# Yoneda wings with absorption: comments on the factor 4

**The line under comment.** To first order in the surface height, the diffuse scattering amplitude of a polished film carries $T(\alpha_i)\,T(\alpha_f)$, so the intensity carries

$$|T(\alpha_i)|^2\,|T(\alpha_f)|^2,\qquad T=\frac{2k_1}{k_1+k_2}.$$

Without absorption $|T|^2$ reaches 4 at the critical angle. The comments below drop the words "without absorption".

**Conventions.** Fields vary as $e^{-i\omega t}$ and obey the scalar equation $\nabla^2\psi+k_0^2\varepsilon\psi=0$, with $k_0=E/\hbar c$ for photon energy $E$. Vacuum fills $z>0$ and the film $z<0$. The film has $\varepsilon=1-2\delta+2i\beta$, which defines $\delta>0$ and $\beta\ge0$. Angles are measured from the surface, and

$$k_1=k_0\sin\alpha,\qquad k_2=k_0\sqrt{\sin^2\alpha-2\delta+2i\beta},\qquad \mathrm{Im}\,k_2\ge0.$$

The critical angle is defined by $\sin^2\alpha_c=2\delta$.

## Comment 1, on "carries $T(\alpha_i)\,T(\alpha_f)$"

A surface at height $h(\mathbf R)$, with $k_1|h|$ and $|k_2h|$ small, changes the permittivity by $(\varepsilon-1)\,h(\mathbf R)\,\delta(z)$ to first order, where $\delta(z)$ is the Dirac function. The flat-surface field at $z=0$ has amplitude $T(\alpha_i)$. The roughness therefore acts as a sheet source; its lateral Fourier component is

$$s=k_0^2(\varepsilon-1)\,T(\alpha_i)\,\tilde h(\mathbf q),$$

where $\mathbf q$ is the lateral wavevector transfer.

The scattered component $g(z)$ obeys $g''+k_z^2g=-s\,\delta(z)$, with $k_z=k_1$ above and $k_2$ below. It leaves the sheet as $g_0e^{ik_1z}$ upwards and $g_0e^{-ik_2z}$ downwards. The jump in slope gives

$$i(k_1+k_2)g_0=-s\quad\Rightarrow\quad g_0=\frac{is}{k_1+k_2}=\frac{is}{2k_1}\,T(\alpha_f).$$

The factor $is/2k_1$ is what the same sheet would radiate in vacuum, so the film contributes the second $T$. With the vacuum far field $e^{ik_0r}/4\pi r$ of a point source, the diffuse cross-section per unit area is

$$\frac1A\frac{d\sigma}{d\Omega}=\frac{k_0^4|\varepsilon-1|^2}{16\pi^2}\,|T(\alpha_i)|^2|T(\alpha_f)|^2\,S(\mathbf q),$$

where $\langle|\tilde h|^2\rangle=A\,S(\mathbf q)$.

*A check on both factors.* Raise the whole surface by a constant $h$. The reflection amplitude $r=(k_1-k_2)/(k_1+k_2)$ becomes $re^{-2ik_1h}$, a first-order change of $-2ik_1rh$. The sheet formula gives $i(k_2^2-k_1^2)T^2h/2k_1$, which is the same expression.

## Comment 2, on "without absorption"

Absorption enters the cross-section in two places. The prefactor $|\varepsilon-1|^2=4\delta^2(1+\eta^2)$, with $\eta=\beta/\delta$, changes at second order in $\eta$ and does not depend on angle. The other place is $k_2$. With $u=\sin\alpha/\sin\alpha_c$,

$$|T|^2=\frac{4u^2}{|u+w|^2},\qquad w=\sqrt{u^2-1+i\eta}.$$

For $\eta=0$ and $u<1$, $w$ is imaginary and $|u+w|^2=1$, so $|T|^2=4u^2$. For $u>1$, $T=2/(1+\sqrt{1-1/u^2})$ falls as $u$ grows. The maximum is therefore 4, at $u=1$. If $S(\mathbf q)$ is constant across the wing, a scan of either angle with the other fixed peaks there.

## Comment 3, on expanding in $\beta$

At a fixed angle below $\alpha_c$, the first-order expansion is

$$|T|^2\simeq4u^2\left(1-\frac{\eta u}{\sqrt{1-u^2}}\right).$$

Its coefficient diverges as $u\to1$, so it cannot correct the factor 4. At $u=1$ itself $w=\sqrt{i\eta}$, and

$$|T(\alpha_c)|^2=\frac{4}{1+\sqrt{2\eta}+\eta}\simeq4\left(1-\sqrt{2\eta}\right).$$

The first correction at the critical angle goes as the square root of the absorption, because $k_2^2$, not $k_2$, is linear in $\beta$.

## Comment 4, on "at the critical angle"

With absorption the maximum moves. Write $|T|^2=4/D$ with

$$D=1+\frac{2\,\mathrm{Re}\,w}{u}+\frac{|w|^2}{u^2},$$

and put $v=1-u^2$. For $\eta\ll v\ll1$, $\mathrm{Re}\,w\simeq\eta/2\sqrt v$ and $|w|^2\simeq v$, hence

$$D\simeq1+\frac{\eta}{\sqrt v}+v.$$

The second term is loss in the film; the third is the lossless fall of $|T|^2$ below $\alpha_c$. Setting the derivative to zero gives $v^{3/2}=\eta/2$, so

$$\sin^2\alpha_{\rm peak}\simeq2\delta\left[1-\left(\frac{\eta}{2}\right)^{2/3}\right],\qquad |T|^2_{\rm peak}\simeq4\left[1-3\left(\frac{\eta}{2}\right)^{2/3}\right].$$

This $v$ is of order $\eta^{2/3}$, which satisfies $\eta\ll v\ll1$ when $\eta\ll1$.

*Why no higher maximum lies at $u\ge1$.* There $\mathrm{Re}\,w$ is at least $\sqrt{\eta/2}$ and at least $\sqrt{u^2-1}$. Using the first bound for $u^2\le2$ and the second beyond, $D\ge1+\sqrt\eta$ for $\eta\le1$. For small $\eta$ this exceeds the minimum found above, since $\sqrt\eta$ outweighs $\eta^{2/3}$.

## Comment 5, on the size for a polished metal film

Take a model metal film at 8 keV with assumed optical constants $\delta=$ 2.5 × 10⁻⁵ and $\beta=$ 5 × 10⁻⁷, so $\eta=$ 0.0200. The numbers below belong to this model. "Full formula" means $|T|^2$ evaluated with $w$ unexpanded.

| Quantity | No absorption | First correction | Full formula |
|---|---|---|---|
| Wing factor at the critical angle | 4 | 3.20 | 3.28 |
| Wing factor at its maximum | 4 | 3.44 | 3.49 |
| Angle of the maximum (mrad) | 7.07 | 6.91 | 6.92 |

By the full formula, absorption removes 18.0 % of the wing factor at $\alpha_c$ and 12.7 % of its maximum. The maximum lies 0.150 mrad below $\alpha_c$. Reading the peak angle as $\alpha_c$ and setting $2\delta=\sin^2\alpha_{\rm peak}$ would thus give a $\delta$ that is 4.20 % too low.

The loss at the critical angle is compared here with the loss at the maximum, both relative to the lossless factor 4 and plotted against $\eta$, by the full formula and by the first correction. The loss at $\alpha_c$ is the larger throughout, but the loss at the maximum rises more steeply, as $\eta^{2/3}$ against $\eta^{1/2}$ for small $\eta$. The first corrections merge with the full formula at small $\eta$ and overstate both losses at the model film's $\eta=$ 0.0200.

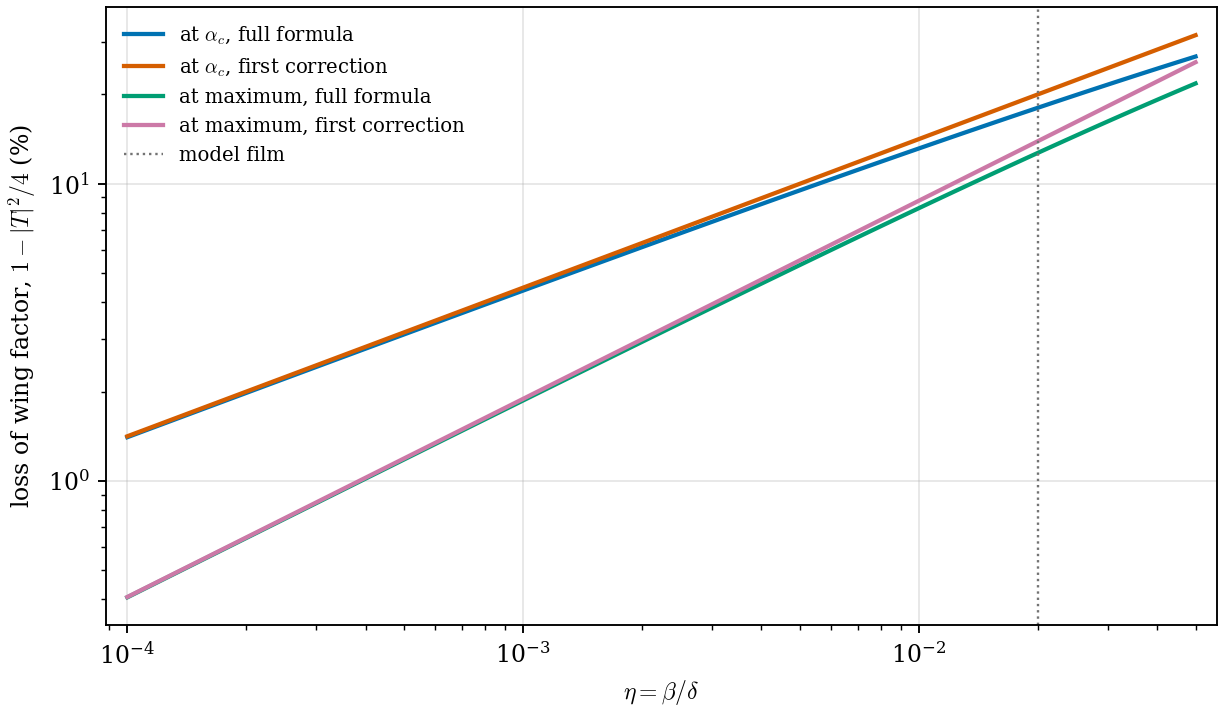

## Comment 6, on treating the film as a half-space

The derivation has no lower interface. For $\alpha\le\alpha_c$, $\mathrm{Im}\,w\ge\sqrt{\eta/2}$, so a wave that crosses a film of thickness $d$ down and up is multiplied in amplitude by at most

$$\exp\left(-2k_0d\sin\alpha_c\sqrt{\eta/2}\right).$$

For an assumed thickness of 200 nm this bound is 1.0 × 10⁻⁵. The table thus rests on a half-space and a scalar field; reading its maximum as the peak of a diffuse scan also takes first order in $h$ and a roughness spectrum that is constant across the wing.